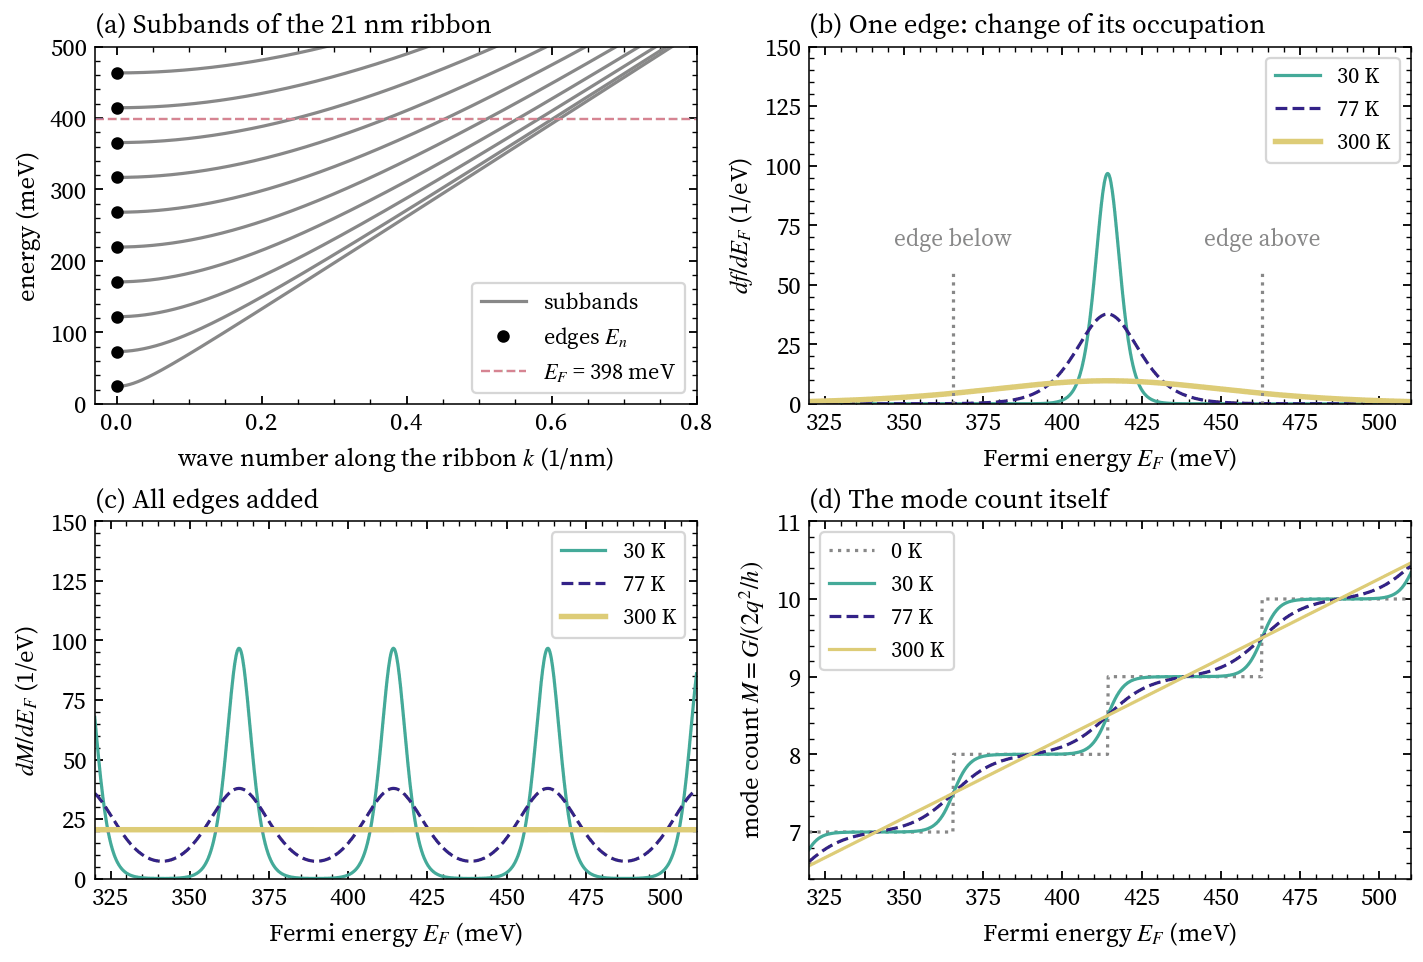

An electron in a narrow ribbon can travel only in certain lanes. Panel (a) shows them for a model ribbon 21 nm wide, in which fast electrons behave as they do in graphene. Each black dot marks the lowest energy at which a lane opens, and the dots are evenly spaced, 49 meV apart. Electrons fill the ribbon up to the dashed line, so counting the dots beneath it gives the number of open lanes. The model lets every lane carry current without loss, so this count also sets how well the ribbon conducts.

That count is sharp only at absolute zero. Warmth blurs the filling level, and a lane then opens gradually as the level rises. Panel (b) follows a single lane and plots how quickly it opens. Heating makes the bump lower and wider, but the area under it stays at one, because in the end exactly one lane has been added.

Panel (c) adds up the bumps of all the lanes. At 30 K they stand apart, and at 77 K they begin to merge. At 300 K the ripple is gone. You can check this in panel (b): read the height of the yellow curve at the two dotted lines, where the neighbouring lanes open. By symmetry, each neighbour contributes that same height at the central peak. Add both to the peak's own 10 or so, and you are most of the way up to the flat yellow line in (c). Lanes farther away supply the rest.

The level of that line follows from the spacing alone: one lane per 0.049 eV is about 20 lanes per eV. Temperature doesn't enter.

Panel (d) turns these rates back into a count. Separate bumps build a staircase, while a constant rate builds a ramp. Follow the yellow ramp across the dotted stairs: it cuts each riser at half its height and each tread at its middle. The room-temperature ribbon still has every one of its separate lanes, yet its conductance climbs as smoothly as if it had none.

Cost: the calculation behind this needed 0.05 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
